# Kelvin tensor: the point force in an isotropic elastic solid

A force $\mathbf F$ applied at the origin of an unbounded isotropic elastic solid displaces the material at $\mathbf x$ by $u_i=G_{ij}F_j$, where

$$G_{ij}(\mathbf x)=\frac{(3-4\nu)\,\delta_{ij}+n_in_j}{16\pi\mu(1-\nu)\,r}$$

is the Kelvin tensor. Here $r=|\mathbf x|$, $\mathbf n=\mathbf x/r$, $\mu$ is the shear modulus and $\nu$ is Poisson's ratio. This page derives the tensor from the equations of equilibrium. It then obtains the field of a centre of dilatation from its divergence, and the flow due to a point force in a viscous liquid, the Stokeslet, from its limit $\nu\to1/2$.

## 1. Premises and conventions

Coordinates are Cartesian, $\partial_i=\partial/\partial x_i$, and repeated indices are summed from 1 to 3. The Kronecker symbol is $\delta_{ij}$ and the three-dimensional Dirac distribution is $\delta^3(\mathbf x)$. Tensile stress is positive: on a surface with unit normal $\mathbf m$, the material on the side to which $\mathbf m$ points exerts the force $\sigma_{ij}m_j$ per unit area on the material on the other side.

The results for the solid hold under four premises.

**P1. Medium.** The solid is homogeneous and isotropic, fills all space and is at rest. It is loaded by a body force $\mathbf f$ per unit volume and is free of stress without that load.

**P2. Linearity.** Displacement gradients are small compared with one, and strain and stress are given by

$$\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i),\qquad \sigma_{ij}=\lambda\,\varepsilon_{kk}\,\delta_{ij}+2\mu\,\varepsilon_{ij}. \tag{1}$$

The second relation is Hooke's law with the Lamé constants $\lambda$ and $\mu$.

**P3. Stability.** The shear modulus $\mu$ and the bulk modulus $K=\lambda+2\mu/3$ are positive and finite.

**P4. Boundary condition.** The displacement tends to zero as $r\to\infty$. Fields that are singular at the origin are understood as tempered distributions.

Poisson's ratio is defined by $\nu=\lambda/[2(\lambda+\mu)]$. Solving for $\lambda$ gives

$$\lambda=\frac{2\mu\nu}{1-2\nu},\qquad \lambda+\mu=\frac{\mu}{1-2\nu},\qquad \lambda+2\mu=\frac{2\mu(1-\nu)}{1-2\nu}. \tag{2}$$

The bulk modulus is then $K=2\mu(1+\nu)/[3(1-2\nu)]$, so P3 amounts to $\mu>0$ and $-1<\nu<1/2$. We abbreviate

$$\kappa=\frac{\lambda+\mu}{\lambda+2\mu}=\frac{1}{2(1-\nu)}, \tag{3}$$

which lies between $1/4$ and $1$ in this range.

## 2. The equation for the Green's tensor

The total force on any part of a body at rest vanishes. It consists of the body force and of the traction on the surface of that part. The divergence theorem turns the surface integral into a volume integral, and since the part is arbitrary,

$$\partial_j\sigma_{ij}+f_i=0. \tag{4}$$

By (1), with constant $\lambda$ and $\mu$,

$$\partial_j\sigma_{ij}=\lambda\,\partial_i\partial_ju_j+\mu\,\partial_i\partial_ju_j+\mu\nabla^2u_i .$$

Equilibrium therefore takes the form of the Navier equation,

$$L_{ij}u_j=-f_i,\qquad L_{ij}=\mu\,\delta_{ij}\nabla^2+(\lambda+\mu)\,\partial_i\partial_j. \tag{5}$$

A point force at the origin is $\mathbf f=\mathbf F\,\delta^3(\mathbf x)$. Because (5) is linear, the response has the form $u_j=G_{jk}F_k$. Requiring (5) for every $\mathbf F$ gives the problem to be solved:

$$L_{ij}G_{jk}=-\delta_{ik}\,\delta^3(\mathbf x),\qquad G_{jk}\to0\quad\text{as }r\to\infty. \tag{6}$$

The first index of $G$ labels the component of the displacement and the second the direction of the force.

### Ellipticity and uniqueness

With the Fourier transform $\tilde g(\mathbf q)=\int g(\mathbf x)\,e^{-i\mathbf q\cdot\mathbf x}\,d^3x$, each derivative $\partial_j$ becomes $iq_j$, and $-L_{ij}$ becomes the matrix

$$A_{ij}(\mathbf q)=\mu q^2\delta_{ij}+(\lambda+\mu)\,q_iq_j .$$

A vector perpendicular to $\mathbf q$ is an eigenvector of $A$ with eigenvalue $\mu q^2$, and $\mathbf q$ itself is an eigenvector with eigenvalue $(\lambda+2\mu)q^2$. Both are positive for $\mathbf q\ne0$ by P3, since $\lambda+2\mu=K+4\mu/3$. The system (5) is therefore elliptic. Inverting $A$ separately on the transverse plane and on the longitudinal line gives

$$(A^{-1})_{ij}=\frac{\delta_{ij}-q_iq_j/q^2}{\mu q^2}+\frac{q_iq_j/q^2}{(\lambda+2\mu)q^2}=\frac{q^2\delta_{ij}-\kappa\,q_iq_j}{\mu q^4}, \tag{7}$$

where the last step uses $1/\mu-1/(\lambda+2\mu)=\kappa/\mu$.

Suppose that two displacement fields solve (5) with the same load and obey P4. Their difference $\mathbf w$ satisfies $A\tilde{\mathbf w}=0$. Since $A$ has a smooth inverse for $\mathbf q\neq0$, the transform $\tilde{\mathbf w}$ is supported at the single point $\mathbf q=0$. A distribution supported at one point is a finite sum of the Dirac distribution and its derivatives, so $\mathbf w$ is a polynomial. A polynomial that tends to zero at infinity vanishes. Hence (6) has at most one solution, and it suffices to construct one.

## 3. Reduction to a scalar problem

The numerator of (7) is, up to sign, the transform of the differential operator

$$M_{jk}=\delta_{jk}\nabla^2-\kappa\,\partial_j\partial_k .$$

Derivatives commute, so multiplying out the four terms of the product $LM$ gives

$$L_{ij}M_{jk}=\mu\,\delta_{ik}\nabla^4+\big[(\lambda+\mu)-\kappa\mu-\kappa(\lambda+\mu)\big]\,\partial_i\partial_k\nabla^2 .$$

The bracket equals $(\lambda+\mu)-\kappa(\lambda+2\mu)$, which is zero by (3). Thus $L_{ij}M_{jk}=\mu\,\delta_{ik}\nabla^4$, and the tensor

$$G_{jk}=M_{jk}\,\phi\qquad\text{with}\qquad \mu\nabla^4\phi=-\delta^3(\mathbf x) \tag{8}$$

solves the differential equation in (6). The nine components of $G$ now follow from one scalar $\phi$, a fundamental solution of the biharmonic equation.

### Derivatives at the origin

For $r>0$, differentiating $r^2=x_kx_k$ and $n_i=x_i/r$ gives

$$\partial_ir=n_i,\qquad \partial_i\partial_jr=\partial_jn_i=\frac{\delta_{ij}-n_in_j}{r},\qquad \nabla^2r=\frac2r. \tag{9}$$

To find out whether such formulas acquire a contribution at the origin, let $g$ be locally integrable, smooth for $r>0$ and homogeneous of degree $m$, which means $g(s\mathbf x)=s^mg(\mathbf x)$ for $s>0$. Its distributional derivative acts on a smooth function $\psi$ of bounded support as $-\int g\,\partial_i\psi\,d^3x$. Cut out a ball of radius $\epsilon$ and integrate by parts:

$$-\int_{r>\epsilon}g\,\partial_i\psi\,d^3x=\int_{r>\epsilon}\psi\,\partial_ig\,d^3x+\oint_{r=\epsilon}g\,\psi\,n_i\,dS. \tag{10}$$

The surface term is bounded by a constant times $\epsilon^{m+2}$. For $m>-2$ it vanishes as $\epsilon\to0$, and the distributional derivative equals the ordinary one. This covers the differentiation of $r$, of $n_i$ and of any function of degree $-1$, so (9) and $\nabla(1/r)=-\mathbf n/r^2$ hold as distributions.

For $m=-2$ the surface term can survive. Take $g=n_i/r^2$ and sum over $i$. The ordinary divergence is $2/r^3-2/r^3=0$, while the surface term is $\epsilon^{-2}\oint\psi\,dS$, which tends to $4\pi\psi(0)$. Therefore

$$\nabla\cdot\frac{\mathbf n}{r^2}=4\pi\,\delta^3(\mathbf x),\qquad \nabla^2\frac1r=-4\pi\,\delta^3(\mathbf x). \tag{11}$$

Combining (9) and (11) gives $\nabla^4r=2\nabla^2(1/r)=-8\pi\,\delta^3(\mathbf x)$. The scalar equation in (8) is thus solved by

$$\phi=\frac{r}{8\pi\mu}. \tag{12}$$

## 4. The Kelvin tensor

Insert (12) into (8) and use the derivatives (9):

$$G_{ij}=\frac{\delta_{ij}\nabla^2r-\kappa\,\partial_i\partial_jr}{8\pi\mu}=\frac{(2-\kappa)\,\delta_{ij}+\kappa\,n_in_j}{8\pi\mu r}. \tag{13}$$

By (3), $2-\kappa=(3-4\nu)/[2(1-\nu)]$. Taking out the common factor $1/[2(1-\nu)]$ gives

$$\boxed{\,G_{ij}=\frac{(3-4\nu)\,\delta_{ij}+n_in_j}{16\pi\mu(1-\nu)\,r}\,} \tag{14}$$

This tensor decays as $1/r$, so it meets the boundary condition, and by Section 2 it is the unique solution of (6). Its unit is length per force.

Three consequences follow from the form of (14).

**Reciprocity.** The tensor is symmetric in $i$ and $j$ and even in $\mathbf x$. The displacement along $i$ at one point due to a unit force along $j$ at a second point therefore equals the displacement along $j$ at the second point due to a unit force along $i$ at the first.

**Principal values.** The vector $\mathbf n$ is an eigenvector of $G$, and so is every vector perpendicular to it. By (13) the eigenvalues are

$$G_\parallel=\frac{1}{4\pi\mu r},\qquad G_\perp=\frac{2-\kappa}{8\pi\mu r}. \tag{15}$$

On the line of action of the force the displacement is $G_\parallel\mathbf F$, which at fixed $\mu$ does not depend on $\nu$. In the plane through the origin perpendicular to the force it is $G_\perp\mathbf F$. The ratio $G_\perp/G_\parallel=1-\kappa/2$ falls from $7/8$ to $1/2$ as $\nu$ rises from $-1$ to $1/2$. Both eigenvalues are positive, so the displacement at every point has a positive component along the force.

**Superposition.** For a bounded load confined to a bounded region, the displacement is

$$u_i(\mathbf x)=\int G_{ij}(\mathbf x-\mathbf x')\,f_j(\mathbf x')\,d^3x'. \tag{16}$$

Indeed, applying $L$ to this convolution and using (6) returns $-\mathbf f$, and the integral tends to zero at infinity because $G$ does.

## 5. Stress and force balance

Write $C=1/[16\pi\mu(1-\nu)]$. From (9),

$$\partial_k\frac1r=-\frac{n_k}{r^2},\qquad \partial_k\frac{n_in_j}{r}=\frac{\delta_{ik}n_j+\delta_{jk}n_i-3n_in_jn_k}{r^2},$$

and therefore

$$\partial_kG_{ij}=\frac{C}{r^2}\Big[-(3-4\nu)\,\delta_{ij}n_k+\delta_{ik}n_j+\delta_{jk}n_i-3n_in_jn_k\Big]. \tag{17}$$

Since $G$ has degree $-1$, this holds as a distribution by (10). Multiply by $F_j$ and take the part symmetric in $i$ and $k$. With $F_n=\mathbf F\cdot\mathbf n$ the strain is

$$\varepsilon_{ik}=\frac{C}{r^2}\Big[-(1-2\nu)(F_in_k+F_kn_i)+(\delta_{ik}-3n_in_k)F_n\Big]. \tag{18}$$

The displacement gradients scale as $|\mathbf F|/(\mu r^2)$, so the small-gradient premise P2 is met at distances $r\gg\sqrt{|\mathbf F|/\mu}$.

The tensor $\delta_{ik}-3n_in_k$ has zero trace, which leaves $\varepsilon_{kk}=-2(1-2\nu)CF_n/r^2$. By (2), $\lambda\varepsilon_{kk}=-4\mu\nu CF_n/r^2$. In Hooke's law the terms proportional to $\delta_{ik}$ then combine to $2\mu C(1-2\nu)F_n/r^2$, and the stress is

$$\sigma_{ik}=-\frac{(1-2\nu)(F_in_k+F_kn_i-\delta_{ik}F_n)+3n_in_kF_n}{8\pi(1-\nu)\,r^2}. \tag{19}$$

On a sphere centred on the origin the outward normal is $\mathbf n$. In the contraction with $n_k$ the second and third terms in the parentheses cancel, so the traction is

$$\sigma_{ik}n_k=-\frac{(1-2\nu)F_i+3n_iF_n}{8\pi(1-\nu)\,r^2}.$$

The average of $n_in_j$ over directions is an isotropic tensor of unit trace, and hence equals $\delta_{ij}/3$. The average of $3n_iF_n$ is then $F_i$, and

$$\oint\sigma_{ik}n_k\,dS=-4\pi r^2\,\frac{(1-2\nu)+1}{8\pi(1-\nu)\,r^2}\,F_i=-F_i. \tag{20}$$

The material outside any such sphere pulls on the material inside with the force $-\mathbf F$, which balances the applied force. This confirms the sign and the normalisation of (14).

## 6. The divergence and the centre of dilatation

Set $k=j$ in (17) and sum. The bracket becomes $[-(3-4\nu)+1+3-3]\,n_i=-2(1-2\nu)\,n_i$. With the last relation of (2),

$$\partial_jG_{ij}=-\frac{1-2\nu}{8\pi\mu(1-\nu)}\,\frac{n_i}{r^2}=-\frac{1}{4\pi(\lambda+2\mu)}\,\frac{x_i}{r^3}. \tag{21}$$

Because $G$ is symmetric, contracting (21) with $F_i$ gives the relative volume change around a point force:

$$\nabla\cdot\mathbf u=-\frac{F_n}{4\pi(\lambda+2\mu)\,r^2}. \tag{22}$$

The solid is compressed ahead of the force, where $F_n>0$, and expanded behind it.

The same divergence is itself a displacement field. Let $\mathbf e_k$ be the unit vector along axis $k$. Apply a force $F_0\mathbf e_k$ at the point $d\,\mathbf e_k/2$ and the opposite force at $-d\,\mathbf e_k/2$. For $F_0>0$ this pair pushes outward, and it has neither a net force nor a net torque. Three such pairs, one on each axis, produce by superposition

$$u_i=F_0\sum_{k=1}^{3}\Big[G_{ik}\big(\mathbf x-\tfrac12d\,\mathbf e_k\big)-G_{ik}\big(\mathbf x+\tfrac12d\,\mathbf e_k\big)\Big].$$

Let $d\to0$ with the dipole strength $P=F_0d$ fixed. Each difference divided by $d$ tends to minus the derivative along $\mathbf e_k$, so $u_i\to-P\,\partial_kG_{ik}$. In the same way the load tends to $\mathbf f=-P\,\nabla\delta^3(\mathbf x)$. This source is the centre of dilatation, and by (21) its field is

$$\mathbf u=\frac{\Delta V}{4\pi}\,\frac{\mathbf x}{r^3},\qquad \Delta V=\frac{P}{\lambda+2\mu}. \tag{23}$$

By (11), $\nabla\cdot\mathbf u=\Delta V\,\delta^3(\mathbf x)$. The volume swept out by any closed surface around the origin is therefore $\Delta V$, and the material at $r>0$ keeps its volume.

The field (23) can be checked directly in (5). It is the gradient of $-\Delta V/(4\pi r)$, so $\nabla^2\mathbf u=\nabla(\nabla\cdot\mathbf u)$. The left side of (5) becomes $(\lambda+2\mu)\,\Delta V\,\nabla\delta^3=P\,\nabla\delta^3$, which equals $-\mathbf f$ as required.

For $r>0$ the strain of (23) has zero trace, and Hooke's law reduces to

$$\sigma_{ij}=2\mu\,\varepsilon_{ij}=\frac{\mu\,\Delta V}{2\pi r^3}\,(\delta_{ij}-3n_in_j). \tag{24}$$

For $\Delta V>0$ the radial stress $-\mu\Delta V/(\pi r^3)$ is compressive, and the two tangential stresses are tensile with half that magnitude.

## 7. The incompressible limit

Let $\nu\to1/2$ at fixed $\mu$, so that $\lambda\to\infty$ and $\kappa\to1$. In the Navier equation the coefficient $\lambda+\mu$ diverges, while $\nabla\cdot\mathbf u$ tends to zero by (22). To follow their product, define

$$\Pi=-(\lambda+\mu)\,\nabla\cdot\mathbf u=\frac{\kappa F_n}{4\pi r^2}. \tag{25}$$

Equation (5) and this definition are equivalent to the pair

$$\mu\nabla^2\mathbf u-\nabla\Pi+\mathbf F\,\delta^3(\mathbf x)=0,\qquad \nabla\cdot\mathbf u=-\frac{1-2\nu}{\mu}\,\Pi. \tag{26}$$

By (13) and (25), $\mathbf u$ and $\Pi$ are polynomials of first degree in $\kappa$ with locally integrable coefficients. They therefore converge as distributions when $\kappa\to1$, and so do their derivatives. The limit can be taken term by term in (26), and the second equation becomes $\nabla\cdot\mathbf u=0$. The isotropic term in Hooke's law is $\lambda\,\nabla\cdot\mathbf u=-2\nu\,\Pi$, so the limit of $\Pi$ is the pressure.

Subtracting from (13) its value at $\kappa=1$ shows how the limit is approached:

$$G_{ij}-G_{ij}\big|_{\nu=1/2}=\frac{1-2\nu}{2(1-\nu)}\,\frac{\delta_{ij}-n_in_j}{8\pi\mu r}. \tag{27}$$

The difference is transverse to $\mathbf n$ and vanishes linearly in $1-2\nu$.

### The Stokeslet

For a liquid we replace P1–P4 by the following premises. The liquid is unbounded, incompressible and Newtonian, with constant viscosity $\eta$. Its velocity $\mathbf v$ and its pressure $p$, measured from the ambient value, vanish at infinity. Inertia is omitted from the momentum balance, which defines Stokes flow.

The stress is $\sigma_{ij}=-p\,\delta_{ij}+\eta(\partial_iv_j+\partial_jv_i)$. Inserting it into the force balance (4) with a point force gives the Stokes equations,

$$\eta\nabla^2\mathbf v-\nabla p+\mathbf F\,\delta^3(\mathbf x)=0,\qquad \nabla\cdot\mathbf v=0. \tag{28}$$

These are the limit of (26) with $\mathbf u$, $\mu$ and $\Pi$ renamed $\mathbf v$, $\eta$ and $p$. The limits of (14) and (25) therefore solve them:

$$\boxed{\,v_i=O_{ij}F_j,\qquad O_{ij}=\frac{\delta_{ij}+n_in_j}{8\pi\eta r},\qquad p=\frac{F_n}{4\pi r^2}\,} \tag{29}$$

The flow is the Stokeslet and $O$ is the Oseen tensor, whose unit is velocity per force. The solution is unique. For the difference of two solutions, the divergence of (28) shows that the pressure is harmonic, so it vanishes by Liouville's theorem and the condition at infinity. The velocity difference is then harmonic and vanishes for the same reason.

At $\nu=1/2$ the stress (19) becomes $\sigma_{ik}=-3n_in_kF_n/(4\pi r^2)$, and the force balance (20) still holds.

The divergence (21) contains the factor $1-2\nu$, so the Oseen tensor has zero divergence. A centre of dilatation of fixed strength $P$, whose field is $-P\,\partial_kG_{ik}$, accordingly produces no motion in an incompressible medium. The field (23) survives the limit if $\Delta V$ is held fixed instead, which requires $P$ to grow in proportion to $\lambda+2\mu$. It then describes volume injected at the origin.

### The point force and a sphere of finite radius

To relate the Stokeslet to a particle, take a rigid sphere of radius $a$, centred at the origin at the instant considered. It moves with velocity $\mathbf U$ under an external force $\mathbf F$, and the liquid does not slip on its surface.

Equation (13) at $\kappa=1$ reads $O_{ij}=(\delta_{ij}\nabla^2r-\partial_i\partial_jr)/(8\pi\eta)$. For $r>0$ we have $\nabla^4r=0$, so

$$\nabla^2O_{ij}=-\frac{1}{4\pi\eta}\,\partial_i\partial_j\frac1r=\frac{\delta_{ij}-3n_in_j}{4\pi\eta r^3}. \tag{30}$$

This is a derivative of the dilatation field $\mathbf x/r^3$. It is harmonic and has zero divergence, so it solves the Stokes equations for $r>0$ with zero pressure. Its stress has zero divergence too, so the force that it transmits through a sphere is independent of the radius. That stress falls as $r^{-4}$ while the area grows as $r^2$, and the force is therefore zero.

We may thus add any multiple $b$ of (30) to the Stokeslet without changing the pressure or the total force. On $r=a$ the sum is

$$(O_{ij}+b\,\nabla^2O_{ij})F_j=\frac{1}{8\pi\eta a}\left[\Big(1+\frac{2b}{a^2}\Big)F_i+\Big(1-\frac{6b}{a^2}\Big)n_iF_n\right].$$

The no-slip condition requires this velocity to be the same at all points of the surface, which fixes $b=a^2/6$. The remaining term is the velocity of the sphere, and gives Stokes' law:

$$\mathbf U=\frac{\mathbf F}{6\pi\eta a}. \tag{31}$$

Write $F=|\mathbf F|$ and $U=|\mathbf U|$. On the line of the force and in the perpendicular plane through the origin, the Stokeslet (29) is parallel to $\mathbf F$, with the speeds

$$v_\parallel=\frac{F}{4\pi\eta r},\qquad v_\perp=\frac{F}{8\pi\eta r}. \tag{32}$$

Adding $a^2/6$ times (30) gives the corresponding speeds around the sphere:

$$v_\parallel^{\rm sph}=v_\parallel\Big(1-\frac{a^2}{3r^2}\Big),\qquad v_\perp^{\rm sph}=v_\perp\Big(1+\frac{a^2}{3r^2}\Big). \tag{33}$$

In these directions the finite radius changes the point-force result by the fraction $a^2/(3r^2)$.

The omitted inertia can be evaluated on this solution. In the frame of the sphere the flow $\mathbf v-\mathbf U$ is steady, and for mass density $\rho$ the inertial term of the Navier–Stokes equation is $\rho\,[(\mathbf v-\mathbf U)\cdot\nabla]\mathbf v$. On the axis ahead of the sphere, (33) gives $dv_\parallel^{\rm sph}/dr=-F(1-a^2/r^2)/(4\pi\eta r^2)$, so the speed falls steadily from $U$ to zero. The viscous term there equals the pressure gradient, of magnitude $F/(2\pi r^3)$. The ratio of the magnitudes of the inertial and viscous terms on this axis is

$$\chi=\frac{\rho\,(U-v_\parallel^{\rm sph})\,r}{2\eta}\Big(1-\frac{a^2}{r^2}\Big)<\frac{\rho Ur}{2\eta}. \tag{34}$$

## 8. Numerical illustration: a Stokeslet in model rinse water

Consider a particle pulled through the rinse water of a wafer-cleaning bath. The water is represented by an unbounded model liquid with an assumed viscosity of 0.001 Pa s and an assumed density of 1000 kg/m³. The particle is a rigid sphere with an assumed radius of 100 nm. All results below belong to this model.

Let the external force be 1.0 × 10⁻¹³ N. By (31) the particle moves at 53.1 µm/s. The table gives the Stokeslet speeds (32), the pressure (29) on the axis ahead of the particle, and the finite-radius fraction from (33).

| $r$ (µm) | $v_\parallel$ (µm/s) | $v_\perp$ (µm/s) | $p$ on the axis (Pa) | $a^2/(3r^2)$ (%) |
|---|---|---|---|---|
| 0.5 | 15.9 | 7.96 | 0.0318 | 1.33 |
| 2 | 3.98 | 1.99 | 0.00199 | 0.0833 |
| 10 | 0.796 | 0.398 | 7.96 × 10⁻⁵ | 0.00333 |

At each distance the liquid on the axis moves twice as fast as the liquid in the perpendicular plane, which is the ratio (15) at $\nu=1/2$. Behind the particle the velocity is the same as ahead of it and the pressure has the opposite sign, because $O$ is even in $\mathbf x$ and $p$ is odd.

The distance $r$ runs in the plot from the particle's surface, $r=a=100$ nm, out to 2 µm, and the curves compare the Stokeslet speeds (32) with the speeds (33) around the sphere for $F=1.0 \times 10^{-13}$ N and $\eta=0.001$ Pa s. At the surface the Stokeslet gives $3U/2$ on the axis and $3U/4$ in the perpendicular plane, whereas both curves for the sphere start from $U=53.1$ µm/s, as the no-slip condition requires. Within a few radii they join the Stokeslet lines, which fall as $1/r$ and stay a factor of 2 apart.

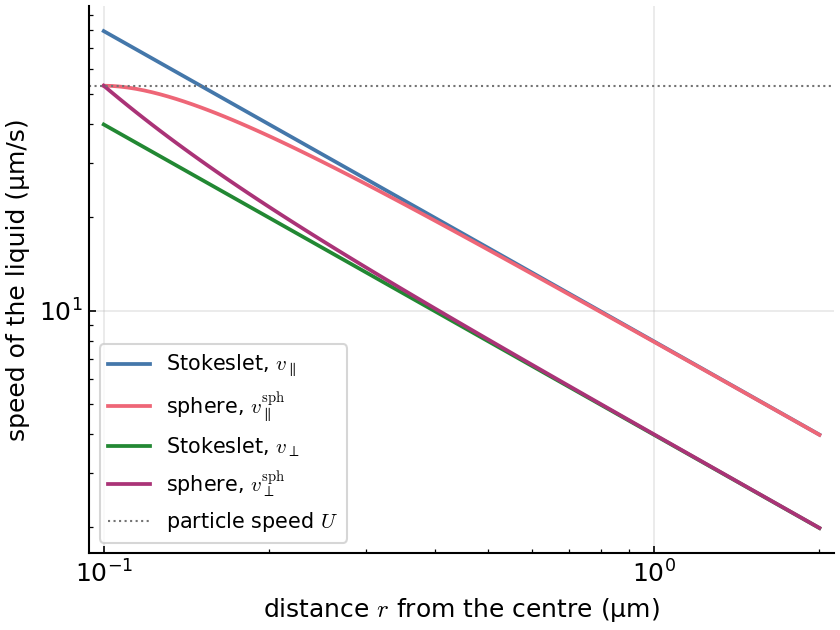

The finite radius changes the tabulated speeds by at most 1.33 %. By (34), the ratio of the inertial to the viscous term on the forward axis stays below 2.7 × 10⁻⁴ out to 10 µm. At that distance, which is 100 particle radii, the Stokeslet still carries the liquid on the axis along at the fraction $v_\parallel/U=3a/(2r)$ of the particle's speed, or 1.5 %.